Coupled-cluster and full-CI increments from the on-top pair density: the 2s² pair of B⁺

What will be derived

A correlated calculation expands two-electron functions in orbitals of angular momentum l = 0, 1, 2, … about the nucleus. Let E_L be the full configuration-interaction (full-CI) energy with all radial functions for l ≤ L. This text derives the leading large-L form of the increment,

E_L − E_{L−1} → −(3π/2) λ⁻⁴ ∫ r³ Π(r) d³r, with λ = L + 1/2.

Here Π(r) is the correlated on-top pair density, the density for finding both electrons of the pair at the point r. Second-order Møller–Plesset theory (MP2) gives the same law with the Hartree–Fock density Π_HF in place of Π. The ratio of the two tails is therefore an average of Π/Π_HF, with weight r³Π_HF.

The system is the 2s² pair of the boron ion B⁺, which has four electrons, as the Be atom has. Its 2s and 2p levels lie close enough to mix in the model used at the end.

Premises and conventions

Hartree atomic units are used: lengths in a₀, energies in E_h. All functions are real.

Premise 1. The 1s² core is frozen. The two outer electrons form a singlet of total orbital angular momentum zero, with

H = h(1) + h(2) + 1/r₁₂, h = −½∇² + w.

The operator w contains the nucleus and the core. It is spherical, so it does not change l. On functions that vary over a length r/L, its action is weaker than L²/r² by at least one power of L.

Premise 2. The state is bound and non-degenerate. For large L the spectrum of H within the space where both electrons have angular momentum L lies above E_L.

Premise 3. The truncated functions converge to the limiting normalised function Ψ. At separations of order r/L their relative deviation from Ψ is of order 1/L and varies on that same scale of separation.

Premise 4. The leading power of L may be taken at fixed r, and the remaining radial integral converges.

For one pair the on-top density is

Π(r) = ⟨Ψ| Σ_{i<j} δ(r_i−r) δ(r_j−r) |Ψ⟩ = ψ(r)², ψ(r) = Ψ(r,r).

The sum has one term. Since the state has zero orbital angular momentum, ψ depends on the distance r alone.

Step 1. One new channel per shell

A two-electron function with zero total orbital angular momentum depends on r₁, r₂ and the angle θ between the position vectors. It can be written as

Σ_l [u_l(r₁,r₂)/(r₁r₂)] Y_l(θ), Y_l = √(2l+1)/(4π) · P_l(cos θ),

where P_l is a Legendre polynomial. The double solid-angle integral of a function of θ is 8π² times its integral over cos θ from −1 to 1. Since the integral of P_l² is 2/(2l+1), each Y_l is normalised to one.

Both electrons carry the same l in each term. Adding the shell l = L therefore adds one channel, L, to the old space P, which holds the channels l < L.

Step 2. An identity for the increment

Let Ψ_{L−1} be the normalised eigenfunction in P with energy E_{L−1}. Let the new eigenfunction have the part χ in P and the part u in channel L. The one-electron operators do not couple channels, so the coupling between P and L is V = 1/r₁₂ alone:

H_PP χ + V_PL u = E_L χ,
V_LP χ + H_LL u = E_L u.

By Premise 2 the second line can be solved:

u = −(H_LL − E_L)⁻¹ V_LP χ.

Insert this in the first line and project onto Ψ_{L−1}. With χ scaled so that ⟨Ψ_{L−1}|χ⟩ = 1,

E_L − E_{L−1} = −⟨Ψ_{L−1}| V_PL (H_LL − E_L)⁻¹ V_LP |χ⟩.

No approximation has entered this identity. It contains a source V_LP χ, a resolvent, and a second source from the left. The large-L forms of source and resolvent are needed next.

Step 3. The source is local

Kato's cusp condition for a singlet pair gives, at small separation,

Ψ = ψ(R) (1 + r₁₂/2) + terms of second order in the separation, R = √(r₁r₂).

A further linear term would change sign when the electrons are exchanged, which the symmetric singlet function forbids. Now multiply by 1/r₁₂:

• The first term gives ψ(R)/r₁₂.
• The cusp term gives ψ(R)/2. This does not depend on θ and has no component with L ≥ 1.
• The second-order terms carry two more powers of the separation than the first. At separations of order r/L they are lower by two powers of L.

Truncation also removes part of the cusp. At r₁ = r₂ = r, the coefficient of P_l in r₁₂ is −4r/[(2l−1)(2l+3)]. The missing terms at θ = 0 add up to

−Σ_{l≥L} 4r/[(2l−1)(2l+3)] = −r [1/(2L−1) + 1/(2L+1)],

because the summand is r[1/(2l−1) − 1/(2l+3)] and the series telescopes. The missing cusp is thus of order 1/L, in line with Premise 3. The leading source is the L component of ψ(R)/r₁₂ for both Ψ_{L−1} and χ.

The multipole expansion is

1/r₁₂ = Σ_l (r_<^l / r_>^{l+1}) P_l(cos θ),

with r_< and r_> the smaller and larger radius. The double solid-angle integral of Y_L P_L is 4π/√(2L+1). Including the factor r₁r₂ that belongs to the radial function u, the source is

s(r₁,r₂) = [4π/√(2λ)] r₁r₂ (r_<^L / r_>^{L+1}) ψ(R).

Introduce y = ln(r₁/r₂), so that r₁ = R e^{y/2} and r₂ = R e^{−y/2}. Then r_<^L/r_>^{L+1} = e^{−λ|y|}/R and

s = [4π/√(2λ)] R ψ(R) e^{−λ|y|}.

The source is confined to |y| of order 1/λ, which means |r₁−r₂| of order R/λ. This is why the final answer depends on the on-top density.

Step 4. The resolvent is local too

The kinetic and centrifugal part of H_LL, acting on u, is

−½(∂²/∂r₁² + ∂²/∂r₂²) + ½L(L+1)(1/r₁² + 1/r₂²).

Each derivative with respect to y brings a factor λ, while a derivative with respect to R does not. Also r₁ and r₂ equal R up to relative corrections of order 1/λ, and L(L+1) = λ² − 1/4. The leading operator is

R⁻² (−∂²/∂y² + λ²),

which is of order λ²/R². The other parts of H_LL − E_L are smaller:

• The energy E_L does not grow with L.
• The operator w is lower by at least one power of L, by Premise 1.
• The repulsion inside the channel is bounded. From r₁₂ ≥ 2R sin(θ/2), |P_L| ≤ 1 and sin θ = 2 sin(θ/2) cos(θ/2), its value V_LL obeys

0 < V_LL ≤ [(2L+1)/(2R)] ∫₀^π cos(θ/2) dθ = 2λ/R.

The repulsion is therefore lower than λ²/R² by at least one power of λ.

Step 5. Solving the channel equation

The leading channel equation needs the bounded function g(y) with

−g″ + λ²g = e^{−λ|y|}.

Its solution is

g(y) = (1 + λ|y|) e^{−λ|y|}/(2λ²).

To check it for y > 0, differentiate: g′ = −½y e^{−λy} and g″ = ½(λy − 1) e^{−λy}. Hence −g″ + λ²g = ½(1 − λy + 1 + λy) e^{−λy} = e^{−λy}. The slope vanishes at y = 0, so the two halves join without a kink.

The resolvent acting on the source gives [4π/√(2λ)] R³ψ(R) g(y). Multiply by the left source and integrate. The Jacobian gives dr₁dr₂ = R dR dy, so

E_L − E_{L−1} → −(8π²/λ) ∫₀^∞ R⁵ψ(R)² dR · ∫_{−∞}^{∞} e^{−λ|y|} g(y) dy.

The last integral is

(1/λ²) ∫₀^∞ (1 + λy) e^{−2λy} dy = (1/λ²)[1/(2λ) + 1/(4λ)] = 3/(4λ³).

The increment is therefore −6π²λ⁻⁴ ∫₀^∞ R⁵ψ² dR. With d³r = 4πr²dr and Π = ψ²,

E_L − E_{L−1} → −(3π/2) λ⁻⁴ ∫ r³ Π(r) d³r.

The integral has no dimension: r³d³r supplies six powers of length and Π removes six. The result is an energy in E_h.

Step 6. The MP2 increment

Let Φ be the Hartree–Fock function, with both electrons in the orbital φ(r). The mean field belongs to the zeroth-order Hamiltonian H₀. It is spherical and is taken to satisfy the same growth condition as w. The perturbation couples Φ to channel L ≥ 1 through 1/r₁₂ alone, since spherical one-electron terms do not change l. The second-order contribution of the channel is

E_L^(2) = −⟨Φ| V (H₀,LL − E₀)⁻¹ V |Φ⟩.

This is the structure of Step 2 with Φ on both sides. The resolvent has the same leading form, and the on-top amplitude is φ(r)². Therefore

E_L^(2) → −(3π/2) λ⁻⁴ ∫ r³ Π_HF(r) d³r, Π_HF = φ⁴.

Step 7. The coupled-cluster increment

Coupled-cluster theory writes the right-hand function as Ψ̃ = e^T Φ, with ⟨Φ|Ψ̃⟩ = 1. The matching left-hand function is ⟨Θ| = ⟨Φ|(1+Λ)e^{−T}, where Λ contains de-excitations. The two satisfy ⟨Θ|Ψ̃⟩ = 1.

For two electrons, single and double excitations include every excitation. If Φ overlaps with the full-CI state, CCSD (coupled cluster with singles and doubles) represents that state in every truncated basis. Its increments then equal the full-CI increments.

The identity of Step 2 can be written with the left function of the old space and the right function of the new one. Its leading form contains the left-right on-top density

Π_LR(r) = ⟨Θ| δ(r₁−r) δ(r₂−r) |Ψ̃⟩ = Θ(r,r) Ψ̃(r,r).

H is symmetric and the state is non-degenerate, so its left eigenfunction is proportional to its right one. The condition ⟨Θ|Ψ̃⟩ = 1 fixes Θ = Ψ̃/⟨Ψ̃|Ψ̃⟩. It follows that

Π_LR = Ψ̃(r,r)²/⟨Ψ̃|Ψ̃⟩ = Π.

A different quantity appears if the final energy ⟨Φ|H|Ψ̃⟩ is split by channel. The share of channel L is ⟨Φ|V|Ψ̃_L⟩. By Steps 3 to 5 its leading form has Φ(r,r)Ψ̃(r,r) in place of Π. This one-sided share leaves out the change of the lower channels when shell L is added. The increment E_L − E_{L−1} includes that change and needs the left-right form.

Step 8. The interference factor

Divide the coupled-cluster law by the MP2 law. The factors 3π/2 and λ⁻⁴ cancel:

η = ∫ r³Π d³r / ∫ r³Π_HF d³r.

Where Π_HF is non-zero, the numerator can be written as the integral of (Π/Π_HF) r³Π_HF. So η is the average of Π/Π_HF with weight r³Π_HF. At a node of φ the quotient of integrals remains the definition.

For a pair with 2s–2p mixing, take the two-configuration function

Ψ = c₀ |2s²⟩ − c₁ |2p², ¹S⟩, c₀² + c₁² = 1.

Let f_s(r) and f_p(r) be the normalised radial functions. The 2s² function is f_s(r₁)f_s(r₂)Y₀, and the 2p² function is f_p(r₁)f_p(r₂)Y₁. At coalescence cos θ = 1, so Y₀ = 1/(4π) and Y₁ = √3/(4π). Hence

ψ(r) = [c₀ f_s(r)² − √3 c₁ f_p(r)²]/(4π).

The amplitudes subtract before they are squared. The factor √3 strengthens the effect of the 2p² configuration at coalescence.

The minus sign follows from the energy. With the 2s² energy as zero, the Hamiltonian matrix has diagonal elements 0 and Δ and off-diagonal element κ. The multipole expansion gives

κ = G/√3, G = ∫₀^∞∫₀^∞ ρ(r₁)ρ(r₂) (r_</r_>²) dr₁dr₂, ρ = r² f_s f_p.

For nodeless f_s and f_p of positive sign, κ is positive. The lower eigenvector then has components of opposite sign:

c₀ = cos α, c₁ = sin α, tan 2α = 2κ/Δ, for Δ > 0.

Choose model radial functions

f_s² = (4/3) ζ_s⁵ r² e^{−2ζ_s r}, f_p² = (4/3) ζ_p⁵ r² e^{−2ζ_p r}.

The needed integrals follow from ∫₀^∞ r⁹e^{−ar} dr = 9!/a¹⁰. Relative to ∫ r⁵f_s⁴ dr, the integral of r⁵f_p⁴ is 1, and that of r⁵f_s²f_p² is

q = [2√(ζ_sζ_p)/(ζ_s+ζ_p)]¹⁰.

Therefore

η = c₀² − 2√3 q c₀c₁ + 3c₁².

The MP2 law for this model is −Aλ⁻⁴, with

A = (3/8) ∫₀^∞ r⁵f_s⁴ dr = (2/3) · 9!/4¹⁰.

The exponent ζ_s has dropped out of A, as the dimensional argument in Step 5 requires. The exchange integral G also has a closed form:

G = (32/9) (ζ_sζ_p)⁵/(ζ_s+ζ_p)⁹ · k, k = 120 [2 − Σ_{j=0}^{5} (j+1)(j+2)/2^{j+3}].

It follows by taking r₂ < r₁, doubling, and integrating first over r₂ and then over r₁.

Numerical illustration: a model of the 2s² pair in B⁺

The model uses assumed exponents ζ_s = 1.5 and ζ_p = 1.4 in units of 1/a₀, and an assumed configuration gap Δ = 14 eV. The 2s function is a nodeless valence function, and the core enters through w. The two-configuration amplitude stands in for the limiting ψ, so the short-range reduction of ψ by higher channels is not included. The numbers below belong to this model.

1. Coupling. The exchange integral is G = 0.347 E_h, which gives κ = 5.45 eV.

2. Mixing. The coefficients are c₀ = 0.946 and c₁ = 0.325.

3. Interference. The overlap factor is q = 0.9941, and

η = 0.153.

The coupled-cluster tail is less than one fifth of the MP2 tail. The one-sided factor from Step 7 is 1 − √3 q c₁/c₀ = 0.408, more than twice η. It cannot replace η in the increment.

The factor η rises as the gap Δ widens beyond the model's 14 eV, and it stays below the one-sided factor there. At smaller gaps η passes through a minimum close to zero, where the 2s² and 2p² amplitudes nearly cancel, while the one-sided factor changes sign. Both factors are plotted against Δ, with the exponents held at ζ_s = 1.5 and ζ_p = 1.4 in units of 1/a₀.

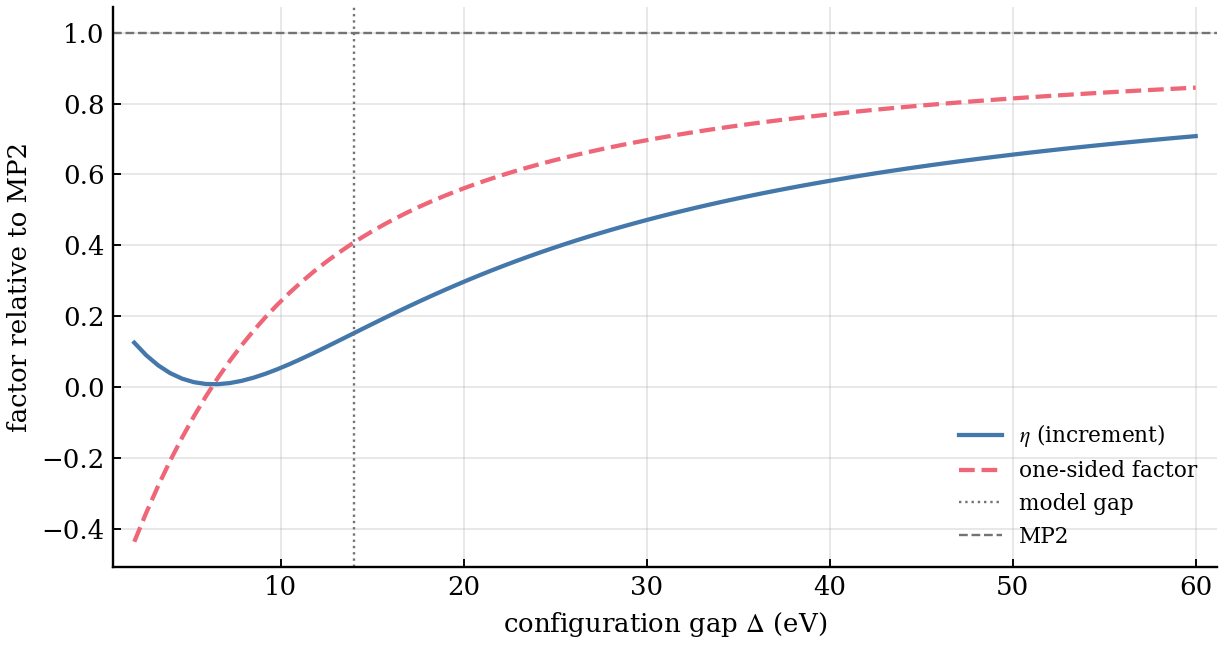

4. Energies. The MP2 coefficient is A = 0.231 E_h. Evaluating the leading laws at L = 4, and summing them over all l > 4, gives:

Quantity | MP2 | coupled cluster = full CI
Increment at L = 4 | −15.3 meV | −2.34 meV
Sum over l > 4 | −16.4 meV | −2.51 meV

If the MP2 tail were added unchanged to the coupled-cluster energy truncated at L = 4, the energy would be too low by 13.9 meV within these leading laws. Multiplying the MP2 tail by η removes this error.